# Vacancies at a stressed source or sink: the Herring condition for Schottky pairs

A crystal face that bears a load can emit or absorb vacancies by gaining or losing lattice sites. This guide derives how the load on that face sets the vacancy content beside it. At each **Predict** prompt, write down an answer before reading on.

## Premises and conventions

1. The crystal has the rock-salt structure of MgO. A *cell* is one Mg site plus one O site, with volume $\Omega$ in the unstressed, vacancy-free lattice.
2. The crystal is a block with edges along the cube axes. Its edge lengths in the unstressed, vacancy-free lattice are $L_1, L_2, L_3$, so $S$ cells fill $S\Omega = L_1L_2L_3$.
3. Constant normal forces $F_i$ act on the faces. The stress is $\sigma_i = F_i/(L_jL_k)$, with tension positive, and $\sigma_h = (\sigma_1+\sigma_2+\sigma_3)/3$. There is no shear.
4. Temperature $T$ is fixed, elasticity is linear, and surface free energy is left out.
5. Vacancies are isolated and distributed at random. There are $n_s$ of them on sublattice $s$ (Mg or O), with site fraction $x_s = n_s/S$.
6. There are no dopants, and the crystal is locally neutral. The vacancies carry charges $-2e$ (Mg) and $+2e$ (O), so $x_{Mg} = x_O$.

An isolated vacancy is taken to keep the cubic symmetry of its site. Its relaxation strain is then the same along all three axes. Let $v_s$ be the volume change of the block when one ion is removed entirely and the number of sites stays fixed. The vacancies then produce the stress-free strain

$$\varepsilon^0 = \frac{1}{3\Omega}\sum_s x_s v_s$$

along each axis. The relaxation volume of a pair is $V_{rel} = v_{Mg}+v_O$, which may have either sign.

## Step 1: the free energy of a cell

Let $f_0$ be the free energy of a filled, unstressed cell, relative to its two ions in a chosen reference state. Let $g_s$ be the free energy of removing one ion to that state, without the entropy of arrangement. Per cell,

$$f = f_0 + \sum_s x_s g_s + kT\sum_s\left[x_s\ln x_s + (1-x_s)\ln(1-x_s)\right] + \Omega\, w(\varepsilon_i-\varepsilon^0),$$

where $w$ is the elastic energy density, quadratic in the elastic strains $\varepsilon_i-\varepsilon^0$.

The block and its loads together have the potential

$$\Phi = S f - \sum_i F_i L_i(1+\varepsilon_i),$$

which is stationary at equilibrium. For the strains this gives $S\,\partial f/\partial\varepsilon_i = F_iL_i$, or

$$\frac{\partial f}{\partial \varepsilon_i} = \Omega\sigma_i .$$

**Predict.** How does stress enter the cost of a vacancy when no site is created?

Through the relaxation alone. Raising $x_s$ at fixed $\varepsilon_i$ lowers each elastic strain by $v_s/3\Omega$ per unit of $x_s$, so

$$\frac{\partial f}{\partial x_s} = g_s + kT\ln\frac{x_s}{1-x_s} - \sigma_h v_s .$$

Filling one vacancy changes $\Phi$ by $-\partial f/\partial x_s$. The accompanying change of strain adds nothing to first order, because $\Phi$ is stationary in the strains. This defines the difference

$$\mu_s-\mu_{v,s} \equiv -\frac{\partial f}{\partial x_s}.$$

An electric potential $\varphi$ would add $-2e\varphi$ to $g_{Mg}$ and $+2e\varphi$ to $g_O$. These terms cancel in the sum over the pair.

## Step 2: create a cell at the face

Take one Mg and one O ion from the interior and attach them as a filled cell to a face with normal $n$. The numbers $S$, $n_{Mg}$ and $n_O$ each rise by one.

**Predict.** By how much does the load's part of $\Phi$ change?

The unstressed edge along $n$ grows by $\Omega$ divided by the unstressed face area. The load term therefore changes by $-\sigma_{nn}\Omega(1+\varepsilon_n)$. Forces on the other faces contribute nothing, since their edges keep their lengths at fixed strain.

For the crystal's part, $x_s = n_s/S$ gives $dx_s = (1-x_s)/S$. The total change must vanish at equilibrium:

$$f + \sum_s(1-x_s)\frac{\partial f}{\partial x_s} - \sigma_{nn}\Omega(1+\varepsilon_n) = 0 .$$

Using the definition of $\mu_s-\mu_{v,s}$,

$$\sum_s(\mu_s-\mu_{v,s}) = f - \sum_s x_s\frac{\partial f}{\partial x_s} - \sigma_{nn}\Omega(1+\varepsilon_n).$$

Now keep terms of first order in stress and drop those that vanish with $x_s$. The elastic energy $w$ and the product of $\sigma_{nn}$ with the elastic strain are of second order. With $\mu_0 = f_0$, what remains is the **Herring condition**:

$$\boxed{\sum_s(\mu_s-\mu_{v,s}) = \mu_0 - \sigma_{nn}\Omega}$$

The normal traction on the face where sites are created appears here, not the mean stress.

## Step 3: solve for the vacancy fraction

Insert $f$ and $\partial f/\partial x_s$ into the equilibrium equation of Step 2. For each sublattice the logarithms combine as

$$x\ln x+(1-x)\ln(1-x)+(1-x)\ln\frac{x}{1-x} = \ln x .$$

With the Schottky formation free energy $g_S = f_0+g_{Mg}+g_O$, the result before any term is dropped is

$$kT\ln(x_{Mg}x_O) = -g_S + \sigma_{nn}\Omega(1+\varepsilon_n) - \Omega w + \sigma_h\Big(V_{rel}-\sum_s x_sv_s\Big).$$

To the same order as the Herring condition,

$$x_{Mg}x_O = e^{-g_S/kT}\exp\frac{\sigma_{nn}\Omega+\sigma_hV_{rel}}{kT}.$$

**Predict.** What does neutrality do to the exponent of a single vacancy fraction?

It halves it. Setting $x_{Mg}=x_O=x$ and taking the square root,

$$\boxed{x = x_0\exp\frac{\sigma_{nn}\Omega+\sigma_hV_{rel}}{2kT},\qquad x_0=e^{-g_S/2kT}}$$

For a crystal of one element the sum over $s$ has a single term and no root is taken. Its vacancy fraction is $c=c_0\exp[(\sigma_{nn}\Omega+\sigma_hV_{rel})/kT]$, with $\Omega$ the volume per atom.

Under hydrostatic pressure $p$, $\sigma_{nn}=\sigma_h=-p$. The one-element result becomes $c_0\exp[-p(\Omega+V_{rel})/kT]$, and the Schottky result has $2kT$ in place of $kT$.

## Step 4: uniaxial load

Let a stress $\sigma$ act along one cube axis. Everywhere $\sigma_h=\sigma/3$, but $\sigma_{nn}=\sigma$ on the end faces and $\sigma_{nn}=0$ on the side faces.

**Predict.** Can one uniform vacancy fraction satisfy both kinds of face?

It cannot if $\sigma\neq0$, because the two Herring conditions differ by $\sigma\Omega$. Assume instead that each face is in equilibrium with the crystal next to it. Then

$$x_{end}=x_0\exp\frac{\sigma(\Omega+V_{rel}/3)}{2kT},\qquad x_{side}=x_0\exp\frac{\sigma V_{rel}}{6kT},$$

$$\frac{x_{end}}{x_{side}}=\exp\frac{\sigma\Omega}{2kT}.$$

The relaxation volume cancels from the ratio. Moving a filled cell from an end face to a side face changes $\Phi$ by $\sigma\Omega$. In compression this is negative, so the transfer that shortens and widens the block lowers $\Phi$.

The second-order terms can now be found. For a cubic crystal loaded along a cube axis, Young's modulus is

$$E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}},$$

the elastic strain along the load is $\sigma/E$, and $w=\sigma^2/2E$. The quantity $\sigma_{nn}\Omega\,\sigma_{nn}/E-\Omega w$ equals $+\sigma^2\Omega/2E$ at an end face and $-\sigma^2\Omega/2E$ at a side face. The exponent of the ratio thus becomes $\sigma\Omega(1+\sigma/E)/2kT$, a relative correction of size $|\sigma|/E$.

## Numerical illustration: a model of MgO in compression

Take $T=$ 1800 K and $\sigma=$ −100 MPa. The compiled elastic constants of MgO are $C_{11}=$ 306 GPa and $C_{12}=$ 95 GPa (Råsander 2015, temperature not stated), and the model uses them at this $T$. Three further parameters are assumed: $\Omega=$ 0.019 nm³, $V_{rel}=$ 0.006 nm³ and $g_S=$ 5 eV. The vacancy fractions are therefore those of the model.

The thermal energy is $kT=$ 155 meV, and the work term is $|\sigma|\Omega=$ 11.9 meV. The unstressed fraction is $x_0=$ 1.00 × 10⁻⁷.

| Face | $\sigma_{nn}$ (MPa) | $x/x_0$ |
|---|---|---|
| End, loaded | −100 | 0.9586 |
| Side, free | 0 | 0.9960 |

The ratio is $x_{end}/x_{side}=$ 0.9625: the compressed end faces hold fewer vacancies beside them than the free sides. With $E=$ 261 GPa, the second-order terms change the exponent of this ratio by a fraction $|\sigma|/E=$ 3.83 × 10⁻⁴.

Stress $\sigma$ along the cube axis is varied in the plot of $x/x_0$ beside the two kinds of face, with $T=$ 1800 K, $\Omega=$ 0.019 nm³ and $V_{rel}=$ 0.006 nm³ held fixed. Both curves start from $x=x_0$ at zero load and fall as the compression grows, the one for the end faces much more steeply.

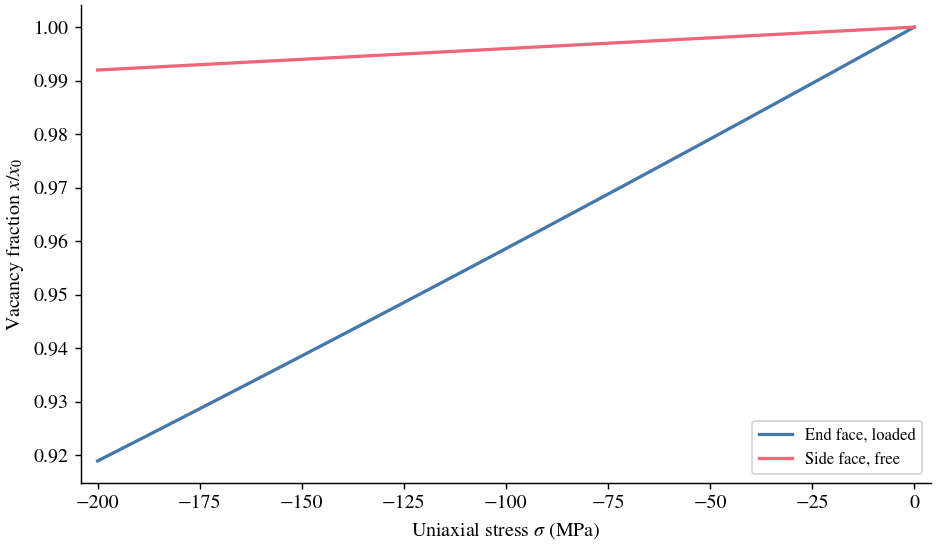

